Hybrid angles at AX₂Y₂ centres and bent bonds in small silica rings

Premises and conventions

A central atom A carries one valence s orbital and three valence p orbitals px, py, pz. They are real and orthonormal, and the p orbitals share one radial function. For a unit vector u, p(u) is the p orbital with its positive lobe along u, so that ⟨p(u)|p(v)⟩ = u·v. A hybrid with direction u and s fraction f, where 0 ≤ f < 1, is

h = √f s + √(1 − f) p(u).   (1)

Two hybrids are called equivalent if they have the same f. The premise throughout is that A bonds through four orthonormal hybrids of the form (1), with no other atomic orbitals mixed in.

Two kinds of angle are kept apart. The interorbital angles a and b lie between hybrid directions. The bond angles χ and φ lie between the straight lines that join nuclei. Angles in formulas are in radians, and numerical results are quoted in degrees.

Problem 1. One pair of equivalent hybrids

Two equivalent orthogonal hybrids enclose the angle θ. Find their s fraction and the allowed range of θ.

Solution. The s orbital is orthogonal to every p orbital, so the overlap of the two hybrids is f + (1 − f) cos θ. Setting it to zero and using cot²(θ/2) = (1 + cos θ)/(1 − cos θ) gives

f(θ) = −cos θ/(1 − cos θ) = [1 − cot²(θ/2)]/2.   (2)

The p fraction is the remainder,

1 − f(θ) = 1/[2 sin²(θ/2)].   (3)

Since f cannot be negative, cos θ ≤ 0, and the allowed range is π/2 ≤ θ ≤ π. Across it the s fraction rises from 0 at θ = π/2 (pure p) through 1/3 at θ = 2π/3 (sp²) to 1/2 at θ = π (sp).

Problem 2. Two pairs in C₂ᵥ symmetry

An AX₂Y₂ centre has its twofold axis along z. The equivalent hybrids h₁ and h₂, which bond to X, point along (±sin(a/2), 0, cos(a/2)). The equivalent hybrids h₃ and h₄, which bond to Y, point along (0, ±sin(b/2), −cos(b/2)). Find the relation between a and b that makes all four orthonormal.

Solution. Write K = cot(a/2) and L = cot(b/2). By Problem 1 both lie between 0 and 1. Equations (2) and (3) give the coefficients of the X pair: √[(1 − K²)/2] for s, ±1/√2 for px and K/√2 for pz. The Y pair follows in the same way:

h₁, h₂ = [√(1 − K²) s + K pz ± px]/√2,
h₃, h₄ = [√(1 − L²) s − L pz ± py]/√2.

Each pair is already orthonormal. The four overlaps between an X hybrid and a Y hybrid all equal

{√[(1 − K²)(1 − L²)] − KL}/2.

This vanishes when (1 − K²)(1 − L²) = K²L², that is, when K² + L² = 1. The angle relation is therefore

cot²(a/2) + cot²(b/2) = 1.   (4)

With it the hybrids simplify to

h₁, h₂ = (L s + K pz ± px)/√2,
h₃, h₄ = (K s − L pz ± py)/√2.   (5)

Their s fractions are f(a) = L²/2 and f(b) = K²/2, so 2f(a) + 2f(b) = 1. Equation (4) thus states that the four hybrids share one whole s orbital. One free parameter remains for the entire set.

Problem 3. How one angle drives the other

Solve (4) for b. Find the case a = b and the slope db/da.

Solution. From the definition of L and from (4), cos b = (L² − 1)/(L² + 1) = −K²/(2 − K²). Inserting K² = (1 + cos a)/(1 − cos a) gives

cos b = −(1 + cos a)/(1 − 3 cos a).   (6)

For a = b, equation (4) requires K² = L² = 1/2. Then cos a = −1/3 and f = 1/4: these are four sp³ hybrids at the tetrahedral angle of 109.47°.

The derivative of cot²(θ/2) is −cot(θ/2)[1 + cot²(θ/2)]. Differentiating (4) for π/2 < a < π therefore gives

db/da = −K(1 + K²)/[L(1 + L²)].

The slope is negative, and it equals −1 at the tetrahedral angle. Opening one pair closes the other and transfers s character to the pair that opens. In the limit a = π, the other pair consists of pure p orbitals with b = π/2.

Problem 4. The Coulson–Moffitt bent bond

Let the Y atoms be the neighbours of A in a planar ring, with Y–A–Y bond angle φ. The X atoms lie outside the ring, with X–A–X bond angle χ between π/2 and π. Each pair of ligands lies in the plane of its hybrids, symmetrically about z and on the same side as they are. Adopt the bond-following rule: the X hybrids point at their ligands, so a = χ.

Find the angle between a ring hybrid and its bond line, and the weight of the hybrid that is transverse to that line. Evaluate both for a model of cyclopropane: an equilateral carbon triangle, φ = 60°, with an assumed H–C–H angle of 115°.

Solution. Equation (6) with a = χ fixes b. The ring hybrids and the ring bonds lie in one plane and share a bisector, so each hybrid is turned away from its bond line by

δ = (b − φ)/2.   (7)

Positive δ means that the hybrid points outside the ring. Its sign can be read from the bond angles by forming

D = cot²(χ/2) + cot²(φ/2) − 1.   (8)

By (4), D = cot²(φ/2) − cot²(b/2). Since cot²(θ/2) falls as θ rises to π, D and δ have the same sign. All four hybrids can point at their ligands if and only if D = 0.

Now resolve the p part of a ring hybrid into p∥ along the bond line and p⊥ across it:

h = √f(b) s + √[1 − f(b)] (cos δ p∥ + sin δ p⊥).

The transverse weight is the square of the last coefficient,

w = [1 − f(b)] sin²δ.   (9)

For the cyclopropane model, (2) gives each C–H hybrid an s fraction of 0.297. Each ring hybrid is left with 0.203, a p-to-s ratio of 3.93. Equations (6), (7) and (9) give

b = 104.7°, δ = 22.4°, w = 11.5%.

The hybrids at both ends of a C–C edge are turned outward by δ, so their axes meet outside the triangle. The bond formed from such a pair is the Coulson–Moffitt bent bond. No other H–C–H angle can straighten it: b ≥ π/2 and φ = π/3 imply δ ≥ π/12.

Problem 5. Letting all four hybrids bend

Keep the nuclei fixed, with 0 < φ < χ < π, and drop the condition a = χ. Adopt instead the maximum-overlap rule: choose the set (5) that maximises the sum T of the four hybrid–ligand overlaps. Each ligand offers one orbital that is cylindrically symmetric about its bond line. Its overlap is Sₛ > 0 with s and Sₚ > 0 with p∥, the same for all four ligands. Find a and b, and bound b for any ratio r = Sₛ/Sₚ.

Solution. By the cylindrical symmetry, a ligand orbital has zero overlap with p⊥. A hybrid's overlap is therefore Sₛ times its s coefficient, plus Sₚ times the projection of its p coefficients on the bond direction. The bond directions are (±sin(χ/2), 0, cos(χ/2)) and (0, ±sin(φ/2), −cos(φ/2)). Summing over the four hybrids (5) gives

T/√2 = K[Sₛ + Sₚ cos(χ/2)] + L[Sₛ + Sₚ cos(φ/2)] + Sₚ[sin(χ/2) + sin(φ/2)].

The last term is fixed by the nuclei. The first two form the scalar product of a fixed vector with (K, L), which by (4) is a unit vector. The product is largest when the two vectors are parallel, so the ratio ρ = L/K is

ρ = [r + cos(φ/2)]/[r + cos(χ/2)].   (10)

With K² + L² = 1 this gives

tan(a/2) = √(1 + ρ²),  tan(b/2) = √(1 + 1/ρ²).   (11)

The ring bend again follows from (7). To bound it, differentiate (10):

dρ/dr = [cos(χ/2) − cos(φ/2)]/[r + cos(χ/2)]².

This is negative for φ < χ. As r runs from 0 to infinity, ρ falls from cos(φ/2)/cos(χ/2) to 1, and b rises steadily towards the tetrahedral angle. The two limits enclose b, and hence δ, for every positive r.

Problem 6. A strained SiO₄ tetrahedron in a small silica ring

Model a small ring in a silica network as a planar polygon of n silicon and n oxygen atoms in alternation. The ring angle is φ at each Si and ψ at each O. Each Si carries two outer O atoms, mirror images in the ring plane, that enclose the angle χ. All Si–O bonds have the same length, and each SiO₄ unit has C₂ᵥ symmetry. The outer O atoms play the part of X and the ring O atoms that of Y.

Take these assumed parameters:

n = 2 (two tetrahedra sharing an edge): ψ = 90°, χ = 115°.
n = 3: ψ = 135°, χ = 110°.

Find the silicon hybrids and their bend under both rules, with an assumed overlap ratio r = 1 for the second. Decide whether the ranking of the two model rings depends on r.

Solution. The interior angles of a polygon with 2n corners sum to (2n − 2)π, so

φ = 2π(n − 1)/n − ψ.

Under the bond-following rule, equations (8), (6), (2), (7) and (9) give the following values for the model.

Quantity | n = 2 | n = 3
Ring bond angle φ | 90.0° | 105.0°
Mismatch D | 0.406 | 0.079
Ring interorbital angle b | 104.7° | 109.0°
s fraction, outer hybrid | 0.297 | 0.255
s fraction, ring hybrid | 0.203 | 0.245
Outward bend δ | 7.4° | 2.0°
Transverse weight w | 1.3% | 0.090%

D is positive in both rings, so the silicon hybrids point outside the ring. In both, the ring hybrids hold less than the sp³ share of 1/4 of the s orbital, and the outer hybrids hold more.

The n = 2 ring has the same outer angle as the cyclopropane model, and therefore the same b and the same s fractions. Its bend is smaller because its ring angle is wider. That ring angle is a right angle, so by Problem 3 straight ring bonds would require pure p ring hybrids and a collinear outer pair.

Under the maximum-overlap rule, equations (10), (11) and (7) give a second set of values.

Quantity | n = 2 | n = 3
Ratio ρ | 1.110 | 1.022
Outer interorbital angle a | 112.4° | 110.1°
Ring interorbital angle b | 106.8° | 108.9°
Outward bend δ | 8.4° | 1.9°
Lower bound on δ (r → 0) | 6.5° | 1.5°
Upper bound on δ (r → ∞) | 9.7° | 2.2°

In the n = 2 ring the outer hybrids now leave their bond lines too, each turning towards the other by 1.3°. For both rings the bend found with the bond-following rule lies between the two bounds.

The lower bound for n = 2 exceeds the upper bound for n = 3, so the ranking depends neither on r nor on which of the two rules is used. The silicon ring hybrids of the edge-sharing model bend outward by between 6.5° and 9.7°, and those of the model with three silicon atoms by between 1.5° and 2.2°.

That the ranking does not depend on r is seen when the bend δ is plotted against r on logarithmic axes, with the bond angles held at φ = 90°, χ = 115° for n = 2 and at φ = 105°, χ = 110° for n = 3. For each ring the maximum-overlap bend rises steadily from its lower towards its upper bound and crosses the horizontal line of the bond-following rule, which does not involve r. Neither ring enters the gap between 2.2° and 6.5°.

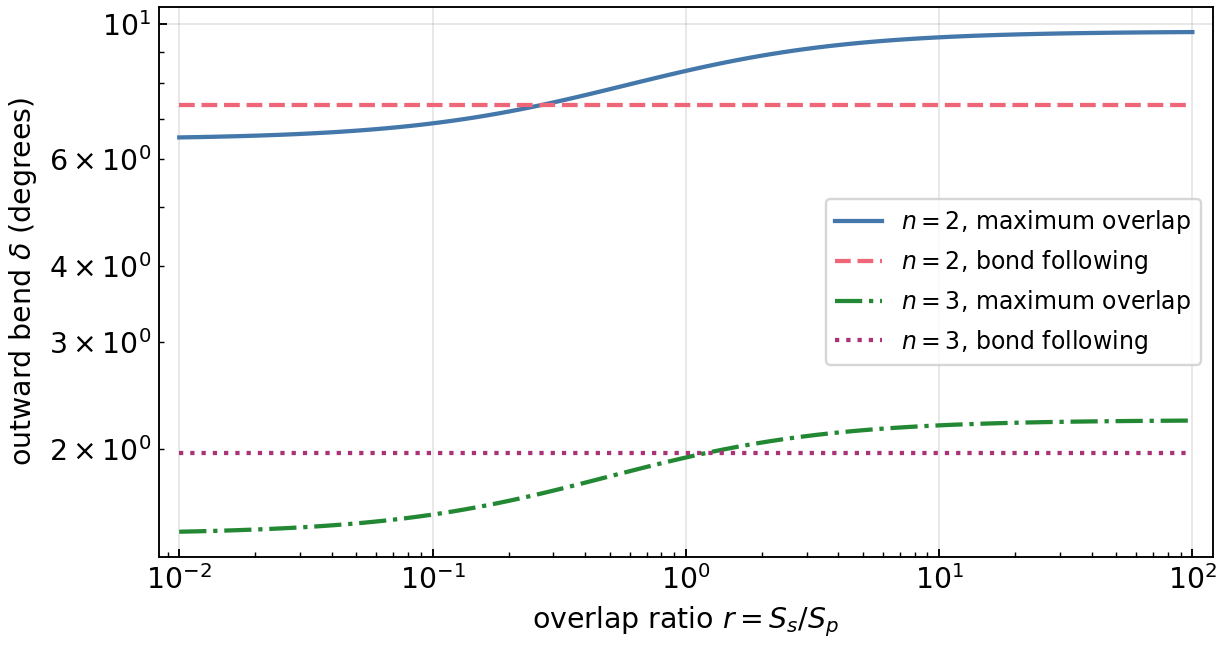

